Dear colleague,

Two flat-band capacitances of one metal-insulator-semiconductor capacitor, taken below and above the rate at which the acceptors exchange holes, contain the ionised fraction of those acceptors. I propose to extract it for a model of Mg-doped GaN at 400 K, together with the acceptor density and the ionisation energy, and to follow the reading errors through to all three.

\section*{The readings}

The following values are made up for this exercise and rounded as data are. The gate area is $A=$ 0.0250 mm$^2$. The capacitance of the insulator, determined separately, is $C_i=$ 200.0 pF. At the flat-band gate bias the capacitor reads $C_L=$ 121.5 pF at the lower probe frequency and $C_H=$ 107.2 pF at the higher one. Each capacitance has a standard uncertainty of 0.1 pF, the area one of 1\%, and the temperature one of 1 K. The errors are taken as independent.

The unknowns are the acceptor density $N_A$, the ionised fraction $f$ and the ionisation energy $E_A$, measured upward from the valence-band edge. The premises are these:
\begin{itemize}
\item The substrate is uniform, thick compared with its screening length, and nondegenerate. Electrons are left out of the charge.
\item There is one acceptor level. Compensating donors are absent at first and enter near the end.
\item Holes follow the probe signal at both frequencies. The acceptors follow it fully at the lower frequency and not at all at the higher one.
\item Interface states and series resistance do not contribute to the readings.
\end{itemize}
The $c$ axis is normal to the interface. For the static dielectric constant along $c$ I use the compiled value 10.4 (Ioffe Institute, 300 K), and assume that it holds at the temperature of the exercise. With $\varepsilon_0$ the vacuum permittivity, $\varepsilon_s$ is this number times $\varepsilon_0$.

\section*{What the acceptors add to the screening}

Let $x$ run from the interface into the semiconductor, let $\psi(x)$ be the electrostatic potential relative to the bulk, and let $q>0$ be the elementary charge. A positive $\psi$ lowers the electron energies and repels holes. If $p$ is the hole density at flat band, the density at potential $\psi$ is $p\,e^{-q\psi/kT}$.

An acceptor is ionised when it holds the extra electron. With degeneracy factor $g$ for the neutral state and effective density of states $N_v$ of the valence band, its ionised fraction at flat band is
\begin{equation}
f=\frac{1}{1+p/p_1},\qquad p_1=\frac{N_v}{g}\,e^{-E_A/kT}.
\label{eq:occ}
\end{equation}
When the acceptors follow the potential, $p$ in this fraction is replaced by $p\,e^{-q\psi/kT}$. The charge density is then
\begin{equation}
\rho(\psi)=q\left[p\,e^{-q\psi/kT}-\frac{N_A}{1+(p/p_1)e^{-q\psi/kT}}\right].
\end{equation}
The flat-band state is neutral, so $\rho(0)=0$. Differentiation of the first term gives $-q^2p/kT$. In the second term the ionised fraction rises with $\psi$ at the rate $qf(1-f)/kT$, since $p/p_1=(1-f)/f$. Together,
\begin{equation}
\left.\frac{d\rho}{d\psi}\right|_{0}=-\frac{q^2}{kT}\left[p+N_Af(1-f)\right].
\label{eq:slope}
\end{equation}
Both contributions have the same sign: where holes are repelled, acceptors also lose holes and become more negative.

For a small signal, Poisson's equation $\varepsilon_s\psi''=-\rho$ becomes $\psi''=\psi/\lambda^2$, with
\begin{equation}
\frac{1}{\lambda^2}=\frac{q^2}{\varepsilon_s kT}\left[p+N_Af(1-f)\right].
\end{equation}
The solution that vanishes in the bulk is $\psi=\psi_s e^{-x/\lambda}$. Gauss's law gives the semiconductor charge per area as $Q_s=\varepsilon_s\psi'(0)=-\varepsilon_s\psi_s/\lambda$. The capacitance per area, $-dQ_s/d\psi_s$, is therefore $\varepsilon_s/\lambda$. For the whole gate at the lower frequency,
\begin{equation}
S_L=A\sqrt{\frac{\varepsilon_s q^2}{kT}\left[p+N_Af(1-f)\right]}.
\label{eq:SL}
\end{equation}

\section*{How the probe frequency switches the term off}

The rate of hole capture shows what separates the two readings. Let $n=N_Af$ be the density of ionised acceptors and $c_p$ their capture coefficient. Detailed balance makes the emission rate of a neutral acceptor $c_pp_1$. With the hole density written as $P$,
\begin{equation}
\frac{dn}{dt}=c_pp_1(N_A-n)-c_pPn .
\end{equation}
A signal proportional to $e^{i\omega t}$ changes $P$ by $\delta p=-pq\,\delta\psi/kT$, because the holes follow it. Linearising and solving for the change of $n$ gives
\begin{equation}
\delta n=\frac{q\,\delta\psi}{kT}\,\frac{N_Af(1-f)}{1+i\omega\tau},\qquad
\tau=\frac{1}{c_p(p+p_1)} .
\end{equation}
For $\omega\tau\to0$ this is the acceptor term of equation (\ref{eq:slope}). For $\omega\tau\to\infty$ it vanishes, and the occupancy is frozen at its flat-band value. The semiconductor capacitance at the higher frequency is then
\begin{equation}
S_H=A\sqrt{\frac{\varepsilon_s q^2p}{kT}} .
\label{eq:SH}
\end{equation}
Freezing the occupancy leaves the acceptors partly ionised. It removes their response, while $p$ keeps the value set by neutrality.

\section*{The inversion}

The same charge passes through the insulator and the semiconductor, and their voltages add. Each reading $C$ is thus a series combination of $C_i$ and $S$, which gives
\begin{equation}
S=\frac{C_iC}{C_i-C}.
\label{eq:series}
\end{equation}
The readings yield $S_L=$ 310 pF and $S_H=$ 231 pF.

Without donors, neutrality reads $p=N_Af$. The bracket in equation (\ref{eq:SL}) becomes $p(2-f)$, and the squared ratio of the two semiconductor capacitances depends on $f$ alone:
\begin{equation}
\mathcal R\equiv\left(\frac{S_L}{S_H}\right)^2=2-f .
\label{eq:R}
\end{equation}
Area, temperature, dielectric constant, effective mass and degeneracy factor have all cancelled. Since $0<f<1$, the premises require $1<\mathcal R<2$. The data give $\mathcal R=$ 1.80, which lies in this interval, and hence
\begin{equation}
f=2-\mathcal R .
\end{equation}
The ionised fraction is 0.205.

Equation (\ref{eq:SH}) supplies the hole density, and neutrality the acceptor density:
\begin{equation}
p=\frac{kT}{\varepsilon_s q^2}\left(\frac{S_H}{A}\right)^2,\qquad N_A=\frac{p}{f}.
\label{eq:pN}
\end{equation}
The results are $p=$ 2.00 × 10¹⁷ cm$^{-3}$ and $N_A=$ 9.74 × 10¹⁷ cm$^{-3}$. Had you put $S_L$ into the frozen formula, the hole density would have come out too large by the factor $\mathcal R$.

The energy needs two further parameters. I assume a density-of-states mass $m_h$ of 1.5 electron masses and a degeneracy factor $g=$ 4. For a parabolic band,
\begin{equation}
N_v=2\left(\frac{2\pi m_hkT}{h^2}\right)^{3/2}.
\end{equation}
Equation (\ref{eq:occ}) gives $p_1=pf/(1-f)$, so that
\begin{equation}
E_A=kT\ln\left[\frac{N_v(1-f)}{g\,p\,f}\right].
\label{eq:EA}
\end{equation}
This is 201 meV. It belongs to the model with its assumed mass and degeneracy. The ratio $p/N_v$ is 0.0028, below one hundredth, in keeping with the nondegenerate premise.

You can check the inversion by going forward. Insert $N_A$ and $E_A$ into the neutrality condition
\begin{equation}
p=\frac{N_A}{1+p/p_1},
\end{equation}
solve for $p$, and put the two semiconductor capacitances in series with $C_i$. The readings come back as 121.5 pF and 107.2 pF.

\section*{How the reading errors carry through}

The first amplification comes from removing the insulator. At fixed $C_i$, equation (\ref{eq:series}) gives
\begin{equation}
\frac{dS}{S}=\frac{C_i}{C_i-C}\,\frac{dC}{C}=\left(1+\frac{S}{C_i}\right)\frac{dC}{C}.
\end{equation}
For the lower frequency the factor is 2.55. A larger insulator capacitance reduces it toward one.

To collect the derivatives, define
\begin{equation}
a_L=\frac{2C_i}{C_L(C_i-C_L)},\qquad a_H=\frac{2C_i}{C_H(C_i-C_H)},
\end{equation}
\begin{equation}
a_i=\frac{2(C_L-C_H)}{(C_i-C_L)(C_i-C_H)},\qquad b=\frac{2C_H}{C_i(C_i-C_H)}.
\end{equation}
Differentiating $f=2-\mathcal R$ with respect to the three capacitances yields
\begin{equation}
df=\mathcal R\left(-a_L\,dC_L+a_H\,dC_H+a_i\,dC_i\right).
\label{eq:df}
\end{equation}
The hole density obeys
\begin{equation}
\frac{dp}{p}=a_H\,dC_H-b\,dC_i-2\frac{dA}{A}+\frac{dT}{T}.
\label{eq:dp}
\end{equation}
From $N_A=p/f$ and equation (\ref{eq:EA}) follow
\begin{equation}
\frac{dN_A}{N_A}=\frac{dp}{p}-\frac{df}{f},
\label{eq:dN}
\end{equation}
\begin{equation}
dE_A=-kT\left[\frac{dp}{p}+\frac{df}{f(1-f)}\right]+\left(\frac{E_A}{T}+\frac{3k}{2}\right)dT .
\label{eq:dE}
\end{equation}
In the last bracket, $E_A/T$ comes from the prefactor $kT$, and $3k/2$ from $N_v\propto T^{3/2}$. The temperature part of $dp/p$ subtracts $k$, so the full temperature coefficient is $E_A/T+k/2$.

These differentials must be expanded in the independent readings before squares are added, because $p$ and $f$ share $C_H$ and $C_i$. The magnitudes of the separate contributions, each for one standard uncertainty, are:

\begin{center}
\begin{tabular}{lccc}
Source & $f$ & $N_A$ (\%) & $E_A$ (meV)\\ \hline
$C_L$ & 0.0075 & 3.7 & 1.6\\
$C_H$ & 0.0072 & 3.1 & 1.7\\
$C_i$ & 7.0 × 10⁻⁴ & 0.46 & 0.11\\
$A$ & 0 & 2.0 & 0.69\\
$T$ & 0 & 0.25 & 0.55\\
\end{tabular}
\end{center}

Adding squares down each column gives the standard uncertainties. For $f$ it is 0.010, for $N_A$ it is 5.2\%, and for $E_A$ it is 2.5 meV. The last two hold at fixed $\varepsilon_s$, $m_h$ and $g$.

The coefficients of $C_L$ and $C_H$ in equation (\ref{eq:df}) have opposite signs, so shared errors partly cancel. If the same stray capacitance $s$ is added to all three readings, the differences $C_i-C_L$ and $C_i-C_H$ stay fixed, and to first order
\begin{equation}
\frac{df}{ds}=\frac{2\mathcal R(C_L-C_H)}{C_LC_H}.
\end{equation}
This is 0.0039 per pF, less than a tenth of the magnitude 0.075 per pF for an error in $C_L$ alone. A common scale factor on the three readings leaves $f$ unchanged.

The assumed parameters act separately. Doubling $m_h$ raises $E_A$ by $\frac32kT\ln2$, or 35.8 meV, and leaves $f$ and $N_A$ unchanged. A small relative increase $\delta$ of $\varepsilon_s$ lowers $p$ and $N_A$ by the fraction $\delta$ and raises $E_A$ by $kT\delta$.

\section*{Two errors in the premises}

Suppose first that interface states, with a density $D$ per area and energy that is uniform around the Fermi level, follow the lower frequency and are frozen at the higher one. They add $q^2DA$ in parallel with $S_L$. Since $\mathcal R\propto S_L^2$, the inferred fraction shifts to first order by
\begin{equation}
\Delta f=-2\mathcal R\,\frac{q^2DA}{S_L}.
\end{equation}
The shift equals one standard uncertainty of $f$ in magnitude when $D=$ 2.3 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$.

Suppose instead that fully ionised donors of density $N_D$ compensate some acceptors. Their charge does not change with the signal, so equations (\ref{eq:SL}) and (\ref{eq:SH}) remain valid, while neutrality becomes $p+N_D=N_Af$. Write $r=N_D/p$ and let $f_0=2-\mathcal R$ be the fraction inferred without donors. Then
\begin{equation}
\mathcal R=1+(1+r)(1-f),\qquad f=\frac{f_0+r}{1+r},
\end{equation}
and therefore
\begin{equation}
N_A=p\,\frac{(1+r)^2}{f_0+r},\qquad
E_A=E_{A,0}-kT\ln\left(1+\frac{r}{f_0}\right),
\end{equation}
where $E_{A,0}$ is the energy for $r=0$. The two semiconductor capacitances fix $p$ and the product $N_Af(1-f)$. They cannot also fix $r$.

For an assumed $r=$ 0.1, the same readings give $f=$ 0.277, $N_A=$ 7.92 × 10¹⁷ cm$^{-3}$ and an energy lower by 13.7 meV. This shift exceeds the standard uncertainty of $E_A$ found above, so an independent value of $N_D$ is needed before that uncertainty can stand for the whole error.

One statement about the acceptors survives any degree of such compensation. Because $f(1-f)\le\frac14$,
\begin{equation}
N_A\ge4p(\mathcal R-1).
\end{equation}
With the present readings the bound is 6.35 × 10¹⁷ cm$^{-3}$. Equality requires $f=\frac12$, which for these data means $r=1-2f_0=$ 0.590. An independently measured $N_A$ below this bound, by more than the errors allow, would contradict the model whatever the donor density.

The inferred acceptor density first falls with increasing compensation, touches the bound at $r=$ 0.590, and then rises again. The figure shows $N_A$ against $r=N_D/p$, with $p=$ 2.00 × 10¹⁷ cm$^{-3}$ and $\mathcal R=$ 1.80 held at the values from the readings. On either side of the minimum, one value of $N_A$ can belong to two different donor densities.

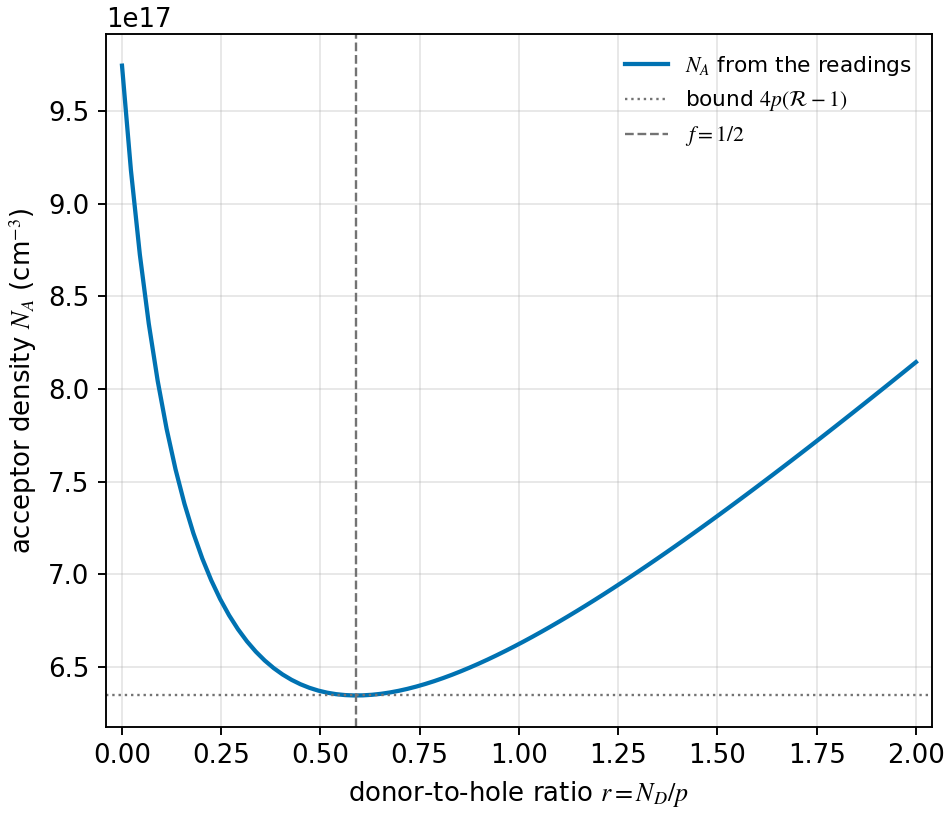

